Dear colleague,

The best boxcar window for your germanium hole spin blockade readout follows from a balance. A longer window averages the sensor noise, but it gives the blocked pair more time to relax. For a threshold midway between the two signal levels, I derive below the readout error, the window that minimises it, and its leading logarithm $t\simeq 8t_m\ln(T_1/t_m)$.

## Premises and conventions

1. At the start of the window, $t'=0$, the hole pair is either blocked or unblocked, with probability $1/2$ each.
2. The sensor signal has mean $+\Delta/2$ while the pair is blocked and $-\Delta/2$ while it is unblocked, with $\Delta>0$. The sensor follows a change of state without delay.
3. A blocked pair relaxes to the unblocked state at the constant rate $1/T_1$. An unblocked pair stays unblocked.
4. The noise $\xi(t')$ added to the signal is Gaussian, has zero mean, is independent of the relaxation, and is white: $\langle\xi(t')\xi(t'')\rangle=N\,\delta(t'-t'')$.
5. You average the signal with equal weight over $0<t'<t$ and call the pair "blocked" if the average is positive, "unblocked" if it is negative.

The noise part of the average has variance

$$\sigma^2=\frac{1}{t^2}\int_0^t\!\!\int_0^t N\,\delta(t'-t'')\,dt'\,dt''=\frac{N}{t}.$$

I define $t_m$ as the window for which the squared separation-to-noise ratio $\Delta^2/\sigma^2$ equals one. Hence $t_m=N/\Delta^2$, and for any window

$$\frac{\Delta^2}{\sigma^2}=\frac{t}{t_m}.$$

Here $\Delta$ is the full distance between the levels, and $\sigma$ is the standard deviation of the average for one fixed state.

## Error without relaxation

An unblocked pair is misread when Gaussian noise lifts the average from $-\Delta/2$ above zero. The probability is

$$E_0=\int_{\Delta/2}^{\infty}\frac{e^{-y^2/(2\sigma^2)}}{\sqrt{2\pi}\,\sigma}\,dy=\frac12\,\mathrm{erfc}\!\left(\frac{\Delta}{2\sqrt2\,\sigma}\right)=\frac12\,\mathrm{erfc}(z),\qquad z=\sqrt{\frac{t}{8t_m}}.$$

The 8 comes from squaring $2\sqrt2$: one factor of 4 because the threshold is half a separation away, and one factor of 2 from the Gaussian exponent. By symmetry, a blocked pair that survives the whole window is also misread with probability $E_0$.

## Error with relaxation

Suppose the blocked pair relaxes at time $xt$, with $0<x<1$. The signal has mean $+\Delta/2$ for a fraction $x$ of the window and $-\Delta/2$ for the rest, so the average has mean

$$\frac{\Delta}{2}x-\frac{\Delta}{2}(1-x)=\frac{\Delta}{2}(2x-1).$$

The probability that noise leaves this average below zero is

$$q(x)=\frac12\,\mathrm{erfc}\big((2x-1)z\big).$$

Write $r=t/T_1$. Survival has probability $e^{-r}$, and the relaxation fraction $x$ has density $re^{-rx}$. A pair that starts blocked is therefore misread with probability

$$P_b=e^{-r}E_0+r\int_0^1e^{-rx}q(x)\,dx,$$

and the mean error for equal priors is $\varepsilon_{\rm full}=\tfrac12(E_0+P_b)$.

**The integral of $q$.** Since $\mathrm{erfc}(y)+\mathrm{erfc}(-y)=2$, we have $q(x)+q(1-x)=1$. Integrating this over $0<x<1$ gives

$$\int_0^1q(x)\,dx=\frac12$$

for every noise level. Noise blurs the boundary between early and late relaxation, but it leaves this integral unchanged.

**Upper bound.** Replacing both exponentials in $P_b$ by one can only increase it, so $P_b\le E_0+r/2$. Therefore

$$\varepsilon_{\rm full}\le\varepsilon,\qquad \boxed{\varepsilon(t)=\frac12\,\mathrm{erfc}\sqrt{\frac{t}{8t_m}}+\frac{t}{4T_1}}.$$

The 4 has two origins. Half of the relaxation events, weighted by $q$, cause a misreading, and half of the shots start blocked.

**Lower bound.** For $y\ge0$, $1-e^{-y}\le y$. Using this for both exponentials gives

$$P_b\ge E_0+\frac r2-rE_0-r^2\int_0^1x\,q(x)\,dx.$$

Because $q$ decreases with $x$, pairing $x$ with $1-x$ gives

$$\int_0^1\Big(x-\frac12\Big)q(x)\,dx=\int_{1/2}^1\Big(x-\frac12\Big)\big[q(x)-q(1-x)\big]dx\le0.$$

The last integral in the bound on $P_b$ is thus at most $\tfrac12\cdot\tfrac12=\tfrac14$, and

$$\varepsilon_{\rm full}\ge\varepsilon-\frac r2E_0-\frac{r^2}{8}=\varepsilon-\frac r2\Big(E_0+\frac r4\Big)=\varepsilon\Big(1-\frac r2\Big).$$

Both bounds together read

$$\Big(1-\frac{t}{2T_1}\Big)\varepsilon\le\varepsilon_{\rm full}\le\varepsilon .$$

For $t\ll T_1$ the boxed error is therefore correct up to a relative deviation of at most $t/(2T_1)$.

## The best window

Use the dimensionless variables

$$u=\frac{t}{8t_m},\qquad \kappa=\frac{t_m}{T_1}.$$

Then $t/(4T_1)=2\kappa u$, and

$$\varepsilon=\frac12\,\mathrm{erfc}\sqrt u+2\kappa u,\qquad \frac{d\varepsilon}{du}=-\frac{e^{-u}}{2\sqrt{\pi u}}+2\kappa .$$

The function $e^{-u}/(2\sqrt{\pi u})$ falls monotonically from infinity to zero. The derivative thus changes sign once, from negative to positive, and $\varepsilon$ has one minimum over all $u>0$. It satisfies

$$\sqrt{u_*}\,e^{u_*}=\frac{1}{4\sqrt\pi\,\kappa}.$$

Squaring and multiplying by two gives $2u_*e^{2u_*}=1/(8\pi\kappa^2)$. With the principal Lambert function $W$, defined for positive argument by $W(y)e^{W(y)}=y$,

$$\boxed{t_*=8t_mu_*=4t_m\,W\!\left(\frac{T_1^2}{8\pi t_m^2}\right)}.$$

**Size of the minimum.** For $s>z>0$ the factor $s/z$ exceeds one, so

$$\mathrm{erfc}(z)=\frac{2}{\sqrt\pi}\int_z^\infty e^{-s^2}ds<\frac{2}{\sqrt\pi}\int_z^\infty\frac sz\,e^{-s^2}ds=\frac{e^{-z^2}}{\sqrt\pi\,z}.$$

At $z=\sqrt{u_*}$ the stationarity condition turns this into $\tfrac12\mathrm{erfc}\sqrt{u_*}<2\kappa$. Consequently

$$2\kappa u_*<\varepsilon(t_*)<2\kappa(u_*+1).$$

At the optimum the noise contributes less than $2t_m/T_1$, while relaxation contributes $u_*$ times that amount.

## The leading logarithm

Take the logarithm of the stationarity condition:

$$\ln\frac1\kappa=u_*+\frac12\ln u_*+\ln(4\sqrt\pi).$$

As $\kappa\to0$ the left side grows without bound, so $u_*$ must do so too. Dividing by $u_*$ and using $\ln u_*/u_*\to0$ gives $\ln(1/\kappa)/u_*\to1$. Hence

$$\boxed{t_*\simeq8t_m\ln\frac{T_1}{t_m}\qquad\text{to leading logarithmic order as }T_1/t_m\to\infty}.$$

The sign $\simeq$ means that the ratio of the two sides tends to one. The next term follows from the same equation. Put $L=\ln[T_1/(4\sqrt\pi\,t_m)]$, so that $u_*=L-\tfrac12\ln u_*$. Since $u_*/L\to1$, $\ln u_*=\ln L+o(1)$, and

$$t_*=8t_m\Big[L-\frac12\ln L+o(1)\Big].$$

The optimum also respects the premise $t\ll T_1$ in this limit, because $t_*/T_1=8\kappa u_*\simeq8\kappa\ln(1/\kappa)\to0$.

**The same logarithm for the full error.** Let $u_f$ minimise $\varepsilon_{\rm full}$ over windows $t\le T_1$. For small enough $\kappa$, $t_*$ is among these windows. The two bounds then give

$$\Big(1-\frac{r_f}{2}\Big)\varepsilon(u_f)\le\varepsilon_{\rm full}(u_f)\le\varepsilon_{\rm full}(u_*)\le\varepsilon(u_*)<2\kappa(u_*+1),$$

where $r_f=8\kappa u_f\le1$. The bracket is at least $1/2$, so $\varepsilon(u_f)<4\kappa(u_*+1)$. Two consequences follow.

- The relaxation term obeys $2\kappa u_f<4\kappa(u_*+1)$. Thus $r_f<16\kappa(u_*+1)\to0$, the bracket tends to one, and $u_f\le(u_*+1)(1+o(1))$.
- The noise term obeys $\tfrac12\mathrm{erfc}\sqrt{u_f}<4\kappa(u_*+1)\to0$, so $u_f\to\infty$. Since $-\ln(\tfrac12\mathrm{erfc}\sqrt u)/u\to1$ for $u\to\infty$, $u_f$ is at least $\ln(1/\kappa)\,(1-o(1))$.

Together they give $u_f/\ln(1/\kappa)\to1$.

## A closed form to check against

The full error can be integrated. Integration by parts, with $q(0)=1-E_0$ and $q(1)=E_0$, gives

$$r\int_0^1e^{-rx}q\,dx=1-E_0-e^{-r}E_0-J,\qquad J=\frac{2z}{\sqrt\pi}\int_0^1e^{-rx-(2x-1)^2z^2}dx .$$

The term $e^{-r}E_0$ cancels in $P_b$, so $P_b=1-E_0-J$ and $\varepsilon_{\rm full}=\tfrac12(1-J)$. Substitute $s=(2x-1)z$ and complete the square:

$$J=\frac{e^{-r/2}}{\sqrt\pi}\int_{-z}^{z}e^{-s^2-rs/(2z)}ds=\frac12e^{-r/2+r^2/(16z^2)}\left[\mathrm{erf}\Big(z+\frac{r}{4z}\Big)+\mathrm{erf}\Big(z-\frac{r}{4z}\Big)\right].$$

With $z=\sqrt u$ and $r=8\kappa u$ this becomes

$$\varepsilon_{\rm full}=\frac12-\frac14e^{-4\kappa(1-\kappa)u}\Big[\mathrm{erf}\big((1+2\kappa)\sqrt u\big)+\mathrm{erf}\big((1-2\kappa)\sqrt u\big)\Big].$$

## Numbers for the hole spin blockade

Take your blocked-state lifetime $T_1=$ 50 µs and an assumed $t_m=$ 0.1 µs for the sensor. The results below belong to this model readout. The ratio $T_1/t_m$ is 500, and the Lambert formula gives $u_*=$ 3.61, hence

$$t_*=4t_m\,W\!\left(\frac{T_1^2}{8\pi t_m^2}\right)=8t_mu_*,$$

which is 2.89 µs. At this window the noise term is 0.359 % and the relaxation term is 1.45 %. Their sum is a mean error of 1.80 %.

How much does a window that is too short or too long cost? The plot shows the two terms, their sum $\varepsilon$ and the full error $\varepsilon_{\rm full}$ against the window $t$, with $T_1=$ 50 µs and $t_m=$ 0.1 µs held fixed. Below $t_*$ the noise term makes the error climb steeply, whereas above it the error rises more gently and approaches the relaxation line, so a window somewhat too long costs less than one too short by the same amount.

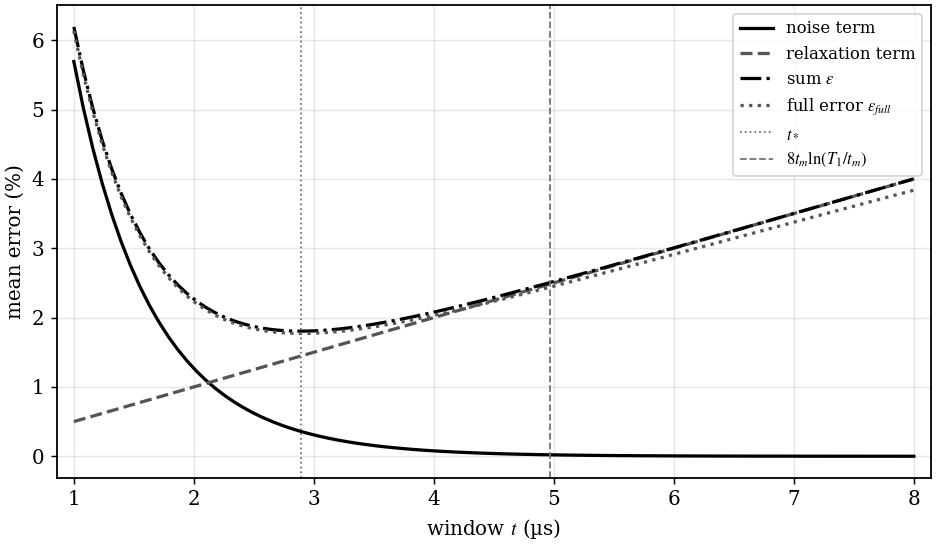

The table compares this window with the two logarithmic estimates and with the numerical minimum of $\varepsilon_{\rm full}$.

| Choice of window | $t$ (µs) | $\varepsilon$ (%) | $\varepsilon_{\rm full}$ (%) |
|---|---:|---:|---:|
| Lambert formula | 2.89 | 1.80 | 1.77 |
| $8t_m\ln(T_1/t_m)$ | 4.97 | 2.51 | 2.44 |
| $8t_m(L-\tfrac12\ln L)$ | 2.83 | 1.81 | 1.77 |
| Minimum of $\varepsilon_{\rm full}$ | 2.90 | 1.80 | 1.77 |

For the Lambert window, the bound $t/(2T_1)$ limits the relative deviation between the two errors to 2.89 %. The leading logarithm alone gives a window 1.72 times as long as $t_*$, because at this ratio $T_1/t_m$ it omits the positive terms $\tfrac12\ln u_*+\ln(4\sqrt\pi)$. For these parameters, set the boxcar to 2.89 µs.